**Doping-free resistance-charge product of a drift layer**

A unipolar drift layer has a specific on-resistance Rsp and a mobile charge per area Qsp that must leave before the layer is fully depleted. More doping lowers the first and raises the second. Their product is W²/μ, which contains the thickness W and the mobility μ but not the doping. The derivation below gives this product, expresses it through the breakdown voltage, and separates Qsp from the total charge that passes through the terminals.

**1. Premises and conventions**

(a) The n-type layer has thickness W, permittivity ε and uniform donor density N. All donors are ionised. The elementary charge q is positive.

(b) Field and current run along x. The blocking junction is at x = 0 and a heavily doped n-type contact begins at x = W. Neither the depth of depletion in that contact nor any voltage drop outside the layer is counted.

(c) In the on-state the whole layer is neutral, so its electron density equals N. Electrons carry all the current, uniformly over the area, with a mobility μ that depends on neither field nor doping.

(d) In the blocking state the depleted region holds no mobile charge. E denotes the magnitude of the field, and voltages are total potential drops across the layer, including any built-in part.

(e) Breakdown occurs when the largest field in the layer reaches a critical value Ec, taken as independent of N and W.

Rsp is resistance times area, in Ω·cm². Qsp is charge per area, in C/cm². Their product has the unit Ω·C = V·s.

**2. The product**

In the on-state the conductivity is qμN. A slice of thickness dx adds dx/(qμN) to the specific resistance. Since N and μ are uniform, integration from 0 to W gives

Rsp = W/(qμN).   (1)

The neutral layer holds N electrons per volume, and full depletion removes them all. The magnitude of the removed charge per area is

Qsp = qNW.   (2)

Multiplying (1) by (2) cancels qN:

Rsp Qsp = W²/μ.   (3)

At fixed W and μ, doubling N halves Rsp and doubles Qsp, so the product stays the same.

The device area A cancels as well. The drift resistance is R = Rsp/A and the removed charge is Q = Qsp A, hence RQ = W²/μ. A layer designed for resistance R therefore holds the removable charge Q = W²/(μR).

**3. The product as a time**

Let the on-state current density be J and the drop across the layer Von = J Rsp. The field is Von/W, the drift velocity is μVon/W, and an electron crosses the layer in the time

τ = W/(μVon/W) = W²/(μVon).   (4)

By (3), this is also Rsp Qsp/Von = Qsp/J.

The same time appears at turn-off. Suppose that the supply of electrons at the junction stops at t = 0, while the external circuit keeps J constant and draws electrons out through the contact. Let the depleted region grow from x = 0 in a quasi-static way, and leave out the displacement current in the neutral remainder. After time t the removed charge is Jt, so the depleted width is

w = Jt/(qN).

It reaches W at t = Qsp/J = τ. The field in the depleted region falls linearly to zero at x = w, with slope qN/ε, so the voltage across that region is

V = qNw²/(2ε) = VFD (t/τ)², with VFD = qNW²/(2ε).   (5)

VFD is the full-depletion voltage. Thus the layer becomes fully depleted after one on-state transit time, and until then the voltage grows as the square of time.

**4. Thickness from the breakdown voltage**

Gauss's law in the depleted layer gives dE/dx = −qN/ε. The minus sign follows from the convention that E is a magnitude: the field points from the positive donors towards the junction, and it is strongest there. At breakdown E(0) = Ec, so

E(x) = Ec − qNx/ε.   (6)

Define the dimensionless charge fraction h by

qNW = h ε Ec.   (7)

Then E(W) = Ec(1 − h). The layer is fully depleted at breakdown if this field is not negative, which requires h ≤ 1. Positive doping requires h > 0. The allowed range is therefore 0 < h ≤ 1. At h = 1 the field is triangular and vanishes at the contact. For h < 1 it is trapezoidal.

The breakdown voltage is the integral of (6) over the layer:

VB = EcW − qNW²/(2ε).

Inserting (7) in the second term gives

VB = EcW(1 − h/2).   (8)

Solve for the thickness:

W = VB/[Ec(1 − h/2)].   (9)

Substitution into (3) gives the product at a required breakdown voltage:

Rsp Qsp = VB²/[μEc²(1 − h/2)²].   (10)

For the triangular field, h = 1 and the bracket (1 − h/2)² equals 1/4:

Rsp Qsp = 4VB²/(μEc²).   (11)

As h tends to zero, the product tends to VB²/(μEc²), one quarter of (11).

**5. What is held fixed**

Equations (3) and (10) answer different questions. In (3) the thickness is fixed, and doping cancels. In (10) the breakdown voltage is fixed, and a change of doping requires a change of thickness. From (7) and (9),

N = h(1 − h/2) εEc²/(qVB).   (12)

The derivative of h(1 − h/2) is 1 − h, which is positive for h < 1. At fixed VB, a larger N therefore means a larger h, a thicker layer by (9), and a larger product by (10). Doping enters through the thickness alone.

**6. Removed charge and terminal charge**

Qsp counts the electrons that leave the drift layer. Once the layer is fully depleted, a further rise in voltage draws charge from the edge of the heavily doped contact. The terminals must supply that charge too.

By Gauss's law, the total positive charge per area facing the junction at breakdown is

QT = εE(0) = εEc.   (13)

It has two parts: the donors in the layer contribute qNW = hεEc, and the contact contributes εE(W) = (1 − h)εEc. Hence Qsp = h QT. The two charges agree at h = 1, while for h < 1 the terminal charge is larger.

For a full swing from the neutral layer to VB, the product with the terminal charge is

Rsp QT = W²/(μh) = VB²/[μEc² h(1 − h/2)²].   (14)

To minimise it at fixed VB, maximise g(h) = h(1 − h/2)². Its derivative is

dg/dh = (1 − h/2)² − h(1 − h/2) = (1 − h/2)(1 − 3h/2).

The first factor is positive on 0 < h ≤ 1. The second changes from positive to negative at h = 2/3, so g has its maximum there, with g = 8/27. The minimum is

Rsp QT = (27/8) VB²/(μEc²) at h = 2/3.   (15)

Since QT = εEc does not depend on h, the same h minimises Rsp itself at fixed VB. At this point (10) gives Rsp Qsp = (9/4) VB²/(μEc²), which is 9/16 of the triangular value (11).

The minimisation of (14) over h is shown in the figure, where Rsp QT and the product Rsp Qsp from (10) are plotted in units of VB²/(μEc²), with VB, μ and Ec held fixed. The product with the terminal charge passes through a shallow minimum at h = 2/3, while the product with the removed charge rises steadily with h. The two curves meet at h = 1, where the field is triangular.

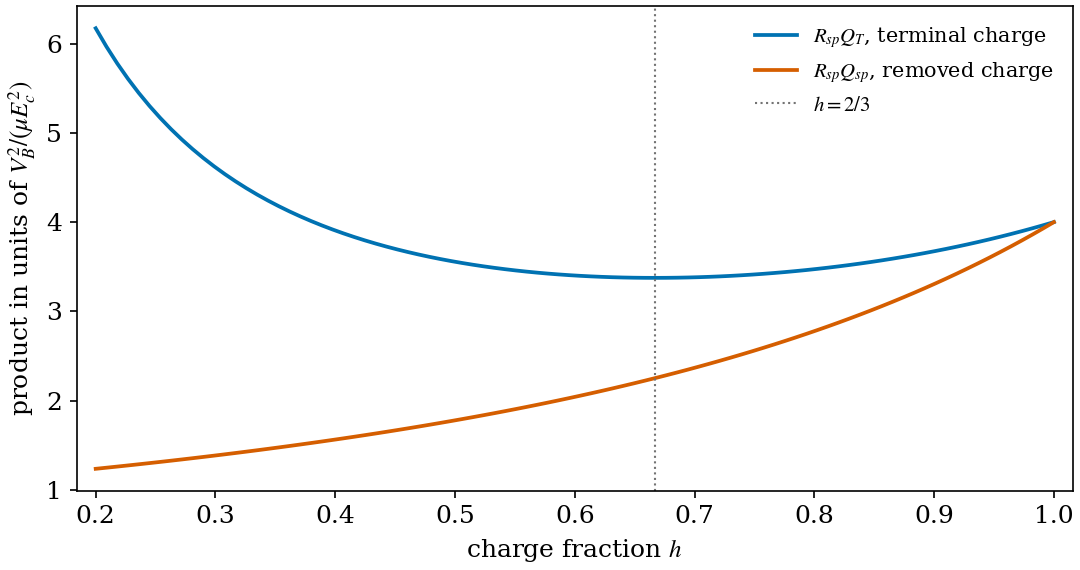

The full-depletion voltage follows from (5), (7) and (9):

VFD = hEcW/2 = VB h/(2 − h).   (16)

It equals VB for h = 1 and VB/2 for h = 2/3.

**7. Illustration: a 1200 V 4H-SiC drift layer**

Take VB = 1200 V as the breakdown voltage of a model layer for this setting. The model parameters are an assumed critical field Ec = 2.5 × 10⁶ V/cm, an assumed mobility μ = 900 cm²/(V·s) and an assumed relative permittivity of 10. The results belong to this model. Two designs are compared, with h = 2/3 and h = 1.

Design A, h = 2/3:
• Thickness from (9): W = 7.20 µm
• Doping from (12): N = 1.28 × 10¹⁶ cm⁻³
• Specific resistance from (1): Rsp = 0.390 mΩ·cm²
• Removed charge from (2): Qsp = 1.48 × 10⁻⁶ C/cm²
• Product: Rsp Qsp = 0.576 V·ns
• Product with terminal charge: Rsp QT = 0.864 V·ns
• Full-depletion voltage from (16): VFD = 600 V

Design B, h = 1:
• Thickness from (9): W = 9.60 µm
• Doping from (12): N = 1.44 × 10¹⁶ cm⁻³
• Specific resistance from (1): Rsp = 0.463 mΩ·cm²
• Removed charge from (2): Qsp = 2.21 × 10⁻⁶ C/cm²
• Product: Rsp Qsp = 1.02 V·ns
• Product with terminal charge: Rsp QT = 1.02 V·ns
• Full-depletion voltage from (16): VFD = 1200 V

Now give each design the area that makes its drift resistance R = 0.02 Ω, and let it carry 20 A. The on-state drop across the layer is then Von = 0.400 V in both cases.

The charge to be removed, Q = W²/(μR), is 28.8 nC in design A and 51.2 nC in design B. If the same current removes it under the turn-off premises of section 3, full depletion takes 1.44 ns in design A and 2.56 ns in design B. At these times the layer voltages are 600 V and 1200 V.

For the full swing to VB, the terminal charge QT A = Rsp QT/R is 43.2 nC in design A and 51.2 nC in design B. At equal drift resistance and equal breakdown voltage, design A thus needs 27/32 of the terminal charge of design B.